# Melting kinks in the Ellingham line of germanium: limits and scaling

**Student:** Germanium absorbs heat when it melts at 1211 K. Why does that heat not appear as a jump in the Ge/GeO₂ line?

**Lecturer:** Let us fix the convention first. For M = Si or Ge, the line is the standard Gibbs energy of

$$\mathrm{M}+\mathrm{O_2}=\mathrm{MO_2},\qquad \Delta G^\circ=G(\mathrm{MO_2})-G(\mathrm{M})-G(\mathrm{O_2}),$$

per mole of O₂. The premises are pure condensed phases at the standard pressure $p^\circ$, ideal O₂ gas, and no phase change other than the melting of M at $T_M$ and of MO₂ at $T_O$. At $T_M$ the solid and the liquid element coexist, so their molar Gibbs energies are equal. Exchanging one for the other leaves $\Delta G^\circ$ unchanged. The heat $H_M$ raises the enthalpy of M by $H_M$ and its entropy by $s_M=H_M/T_M$, and in $G=H-TS$ the two cancel at $T_M$.

**Student:** Then what does change?

**Lecturer:** The slope. At constant pressure $dG/dT=-S$, so

$$\frac{d\Delta G^\circ}{dT}=-\Delta S^\circ=S(\mathrm{M})+S(\mathrm{O_2})-S(\mathrm{MO_2}).$$

Melting the element raises $S(\mathrm M)$, and the slope rises by $H_M/T_M$. Melting the oxide raises $S(\mathrm{MO_2})$, and the slope falls by $s_O=H_O/T_O$, where $H_O$ is the oxide's heat of fusion. Each heat is divided by the melting temperature of its own phase.

**Student:** Does the coefficient of M matter?

**Lecturer:** Yes. With $\nu$ moles of M per mole of gas, the rise is $\nu s_M$. For the nitride line $\tfrac32\mathrm M+\mathrm N_2=\tfrac12\mathrm{M_3N_4}$ it is $\tfrac32 s_M$ per mole of N₂.

## The lift and its dimensionless groups

**Student:** A change of slope is local. I want to know what it does some way above the melting point.

**Lecturer:** Then compare the line with its own continuation, in which M and MO₂ both stay solid. Call the difference the lift $L(T)$. While the oxide is solid, $L$ equals $G_{\rm solid}(\mathrm M)-G_{\rm liquid}(\mathrm M)$. It vanishes at $T_M$, and its derivative is the entropy of fusion at $T$. Let $c=C_p(\text{liquid M})-C_p(\text{solid M})$ be constant. Then

$$L(T)=\int_{T_M}^{T}\left[\frac{H_M}{T_M}+c\ln\frac{T'}{T_M}\right]dT'.$$

**Student:** That contains five quantities: $L$, $H_M$, $c$, $T$ and $T_M$. How many of them matter separately?

**Lecturer:** They are built from two independent units, molar energy and temperature. Five minus two leaves three groups:

$$\frac{L}{H_M},\qquad t=\frac{T-T_M}{T_M},\qquad \gamma=\frac{cT_M}{H_M}.$$

Doing the integral gives the relation between them:

$$\frac{L}{H_M}=t+\gamma\,\varphi(t),\qquad \varphi(t)=(1+t)\ln(1+t)-t.$$

Further questions bring further groups. Oxygen pressure brings in the gas constant and $h=H_M/(RT_M)$. The slope $\Sigma$ of the solid–solid line brings in $\kappa=s_M/\Sigma$. The oxide's melting brings in $\rho=s_O/s_M$ and $\tau=T_O/T_M$.

**Student:** Formulas without numbers do not persuade me.

**Lecturer:** Take a model line with germanium's melting point. I assume $H_M=$ 37 kJ/mol, $c=$ −2 J/(mol K), and a straight solid–solid line $\Delta G^\circ=\Delta H_0+\Sigma T$ with assumed $\Delta H_0=$ −550 kJ/mol and $\Sigma=$ 180 J/(mol K). For the oxide I assume $T_O=$ 1400 K and $H_O=$ 20 kJ/mol. The results belong to this model. The groups are

| group | meaning | model value |
|---|---|---|
| $\gamma$ | heat-capacity term against heat of fusion | −0.0655 |
| $h$ | entropy of fusion in units of $R$ | 3.67 |
| $\kappa$ | kink against the slope below it | 0.170 |
| $\rho$ | oxide kink against element kink | 0.468 |
| $\tau$ | ratio of the melting temperatures | 1.16 |

The kink is $s_M=$ 30.6 J/(mol K). The slope goes from 180 to 211 J/(mol K) at $T_M$.

## Near and far from the melting point

**Student:** Why keep $\gamma$ at all, if the kink is what I am after?

**Lecturer:** Because $\gamma$ tells you how far the kink alone describes the lift. For small $t$, expand the logarithm:

$$\varphi=\frac{t^2}{2}-\frac{t^3}{6}+\dots,\qquad \frac{L}{H_M}=t+\gamma\left(\frac{t^2}{2}-\frac{t^3}{6}\right)+\dots$$

The kink gives the linear term, and the heat capacities give the curvature. The relative correction starts as $\gamma t/2$. For large $t$ the other end of the formula rules: $\varphi\approx t(\ln t-1)$, so the relative correction grows as $\gamma(\ln t-1)$.

**Student:** So the curvature wins eventually, however small $\gamma$ is?

**Lecturer:** With constant $c\neq0$, yes. The two terms are equal in size at $t_*$, where $|\gamma|\varphi(t_*)=t_*$. Set $u=1+t_*$ and $a=1+1/|\gamma|$. The condition becomes

$$\ln u=a\left(1-\frac1u\right),\qquad u=-\frac{a}{W_0(-a\,e^{-a})},$$

with $W_0$ the principal branch of the Lambert function. The root $u=1$ is the melting point itself and is left out. The two regimes are

$$|\gamma|\ll1:\; t_*\approx e^{a}-a-1,\qquad |\gamma|\gg1:\; t_*\approx\frac{2}{|\gamma|}+\frac{4}{3\gamma^2}.$$

The first follows by putting $u\approx e^a$ into the right-hand side of $\ln u=a-a/u$. The second follows from $1/|\gamma|=t/2-t^2/6$, solved by iteration.

**Student:** And in the model?

**Lecturer:** There $T_*/T_M=$ 1.17 × 10⁷.

**Student:** That is an absurd temperature.

**Lecturer:** It is a statement about scaling: the crossover is exponential in $1/|\gamma|$. The sign of $c$ gives it a second meaning. For $c<0$ the lift returns to zero at $t_*$, and beyond it the formula would make solid M stable again. The liquid branch with constant negative $c$ therefore ends at $t_*$. For $c>0$ the lift at $t_*$ is twice the kink term.

**Student:** I would rather know when the curvature reaches a fraction 0.01 of the kink term.

**Lecturer:** Call that fraction $\epsilon$ and solve $|\gamma|\varphi(t)/t=\epsilon$. With $q=2\epsilon/|\gamma|$, the expansion gives $t\approx q+q^2/3$ for small $q$. The full equation gives $t=$ 0.338, or 1620 K. This concerns the element's contribution to the lift, whatever the oxide does in the meantime.

## Steep lines and shallow lines

**Student:** Suppose I hold $\Delta G^\circ$ at a chosen level. Does the kink move the temperature at which the line reaches it?

**Lecturer:** It does. Set $c=0$ and keep the oxide solid. Let the solid–solid continuation reach the level at $T$, and the actual line at $T'$. Both start from the same point at $T_M$, so

$$\Sigma(T-T_M)=(\Sigma+s_M)(T'-T_M),\qquad \frac{T'-T_M}{T-T_M}=\frac{1}{1+\kappa}.$$

For $\kappa\ll1$ the ratio is $1-\kappa+\kappa^2-\dots$, a small shortening. For $\kappa\gg1$ it is $1/\kappa-1/\kappa^2+\dots$, so the entropy of fusion sets the distance. The crossover is $\kappa=1$, where the slope doubles and the distance halves.

**Student:** Put in 1300 K for the continuation.

**Lecturer:** The actual line reaches the same level at 1290 K, earlier by 12.9 K. In this model $\kappa$ is below 1, so the slope below the kink remains the larger part of the slope above it.

**Student:** If the line is steeper above $T_M$, does its intercept at $T=0$ move as well?

**Lecturer:** Yes, and continuity fixes by how much. With $c=0$ the upper branch is $\Delta H_0-H_M+(\Sigma+s_M)T$. The intercept drops by $H_M$, to −587 kJ/mol, while the slope term gains $s_MT$. At $T_M$ the two changes cancel.

## What the oxygen pressure sees

**Student:** My furnace has an oxygen pressure. It does not have a Gibbs-energy axis.

**Lecturer:** Equilibrium between M, MO₂ and O₂ at pressure $p$ requires $\Delta G^\circ=RT\ln(p/p^\circ)$. The lift therefore multiplies the equilibrium pressure by $\lambda=e^{L/(RT)}$ relative to the continuation. The Gibbs–Helmholtz relation gives

$$\frac{d\ln\lambda}{dT}=\frac{H_M+c(T-T_M)}{RT^2}.$$

In the variable $t$ this integrates to

$$\ln\lambda=h\int_0^t\frac{1+\gamma x}{(1+x)^2}\,dx=h(1-\gamma)\frac{t}{1+t}+\frac cR\ln(1+t),$$

where $h\gamma=c/R$ was used.

**Student:** The lift grows without bound for $c=0$. Does the pressure factor do the same?

**Lecturer:** No. For $c=0$,

$$t\ll1:\ \ln\lambda\approx h(t-t^2),\qquad t\gg1:\ \ln\lambda\approx h\left(1-\frac1t\right).$$

The factor saturates at $e^h$, because $L$ and $RT$ both become proportional to $T$. The two leading forms, $ht$ and $h$, meet at $t=1$, which is $T=2T_M$. For $c>0$ the saturation gives way to a power law, $\lambda\approx e^{h(1-\gamma)}(1+t)^{c/R}$ at large $t$. For $c<0$ the formula applies up to $t_*$.

**Student:** And small or large $h$?

**Lecturer:** Stay with $c=0$ and ask where $\lambda$ reaches $e$. The condition $ht/(1+t)=1$ gives

$$t_e=\frac{1}{h-1}\qquad(h>1).$$

For large $h$ this is $1/h+1/h^2+\dots$, so the factor becomes important close to $T_M$. As $h$ falls to 1, $t_e$ runs off to infinity. For $h\le1$ the factor stays below $e$ at every finite temperature, and for $h\ll1$ it is $\lambda\approx1+ht/(1+t)$, with the next term $\tfrac12[ht/(1+t)]^2$.

**Student:** For the model that gives 1660 K. But the oxide has melted by then!

**Lecturer:** A fair objection: that temperature is above $T_O$, so the second kink has to enter.

## Two kinks in competition

**Lecturer:** Take $c=0$ and an equally simple oxide, whose liquid and solid have the same heat capacity. The oxide's melting lowers $G(\mathrm{MO_2})$ below its solid continuation by $s_O(T-T_O)$. Above both melting points,

$$\frac{L}{H_M}=t-\rho\,(t-\tau+1)=(1-\rho)\,t+\rho\,(\tau-1).$$

**Student:** So can the second kink undo the first?

**Lecturer:** That depends on $\rho$. Take $\tau>1$, so that the element melts first.

- For $\rho\ll1$ the lift is $t$, with the correction $-\rho(t-\tau+1)$.
- For $\rho=1$ the slope returns to its value below both kinks. The line stays parallel to the continuation, raised by $H_M(\tau-1)$.
- For $\rho>1$ the line comes back down and meets the continuation at
$$t_x=\frac{\rho(\tau-1)}{\rho-1}.$$
For $\rho\gg1$ this is $(\tau-1)(1+1/\rho+\dots)$, just above the oxide's melting point.

In the model $\rho$ is below 1. The slope above $T_O$ is 196 J/(mol K), still above the initial 180, and the line does not return to its continuation.

All four curves rise together from $T_M$ and separate only at $T_O$, where the size of the second kink begins to matter. They show the lift $L$ against temperature for $\rho=0$, the model value 0.468, $\rho=1$ and $\rho=2$, with $c=0$, $H_M=$ 37 kJ/mol, $T_M=$ 1211 K and $T_O=$ 1400 K held fixed. Above $T_O$ the model's lift keeps growing at a reduced rate, for $\rho=1$ it stays constant, and for $\rho=2$ it falls back to zero at 1589 K.

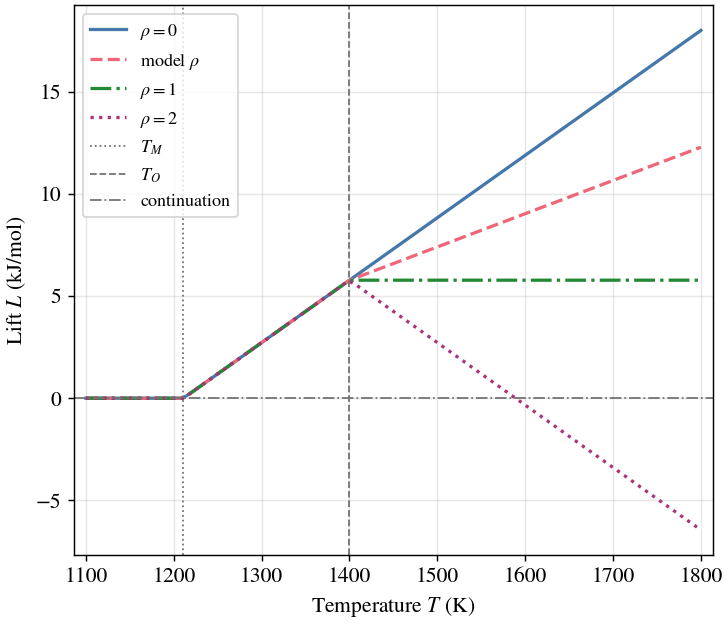

**Student:** What does $\tau$ do, apart from placing the second kink?

**Lecturer:** It sets how long the first kink acts alone. For large $\tau$, any fixed $t$ lies below $\tau-1$, and there the lift is $t$ without an oxide term. For $\tau\to1$ the kinks merge into one of size $s_M-s_O$. Between these limits, and for $\rho\neq1$, the merged description holds at

$$t\gg\frac{\rho\,|\tau-1|}{|1-\rho|},$$

with relative correction $\rho(\tau-1)/[(1-\rho)t]$. If $\tau<1$, the oxide melts first and the line dips below the continuation before the element's kink turns it upward. The formula for the region above both melting points is unchanged.

**Student:** Now repair the temperature at which the pressure factor reaches $e$.

**Lecturer:** Divide the two-kink lift by $RT$ and set the result to 1:

$$h\,\frac{(1-\rho)t+\rho(\tau-1)}{1+t}=1,\qquad t_e'=\frac{1-h\rho(\tau-1)}{h(1-\rho)-1}.$$

This applies when $t_e'$ lies above $\tau-1$ and the denominator is positive. Both hold in the model, and the temperature moves up to 2140 K. At high temperature $\lambda$ now tends to $e^{h(1-\rho)}=$ 7.07, where the element's kink alone would give $e^h=$ 39.4.

## Numbers around the melting point

**Student:** Give me one temperature where I can check everything by hand.

**Lecturer:** Start at $T_M$. There $\Delta G^\circ=$ −332 kJ/mol on both branches, and $p/p^\circ=$ 4.78 × 10⁻¹⁵. Then go to 1300 K, between the two melting points, where $t=$ 0.0735.

| quantity at 1300 K | value |
|---|---|
| kink term $H_Mt$ | 2720 J/mol |
| curvature term $H_M\gamma\varphi$ | −6.39 J/mol |
| lift $L$ | 2710 J/mol |
| $p/p^\circ$ on the solid–solid continuation | 2.01 × 10⁻¹³ |
| pressure factor $\lambda$ | 1.29 |
| $p/p^\circ$ on the actual line | 2.58 × 10⁻¹³ |

**Student:** The factor is above 1. So melting the germanium makes the oxide easier to reduce?

**Lecturer:** Compared with the continuation, yes. Above $T_M$ the liquid has a lower Gibbs energy than the solid would have. The oxide then competes against a more stable element, and it needs a higher oxygen pressure to persist.

**Student:** And the oxide's own melting works the other way, because it stabilises the product.

**Lecturer:** Yes, and that gives you the signs without memorising them. The stable phase has the lowest $G$. The element enters $\Delta G^\circ$ with a minus sign, so its melting selects the upper of two crossing branches and bends the line upward. The oxide enters with a plus sign, so its melting selects the lower branch and bends the line downward. At each crossing the branches share one value of $\Delta G^\circ$, and their slopes differ by the heat of fusion divided by the melting temperature.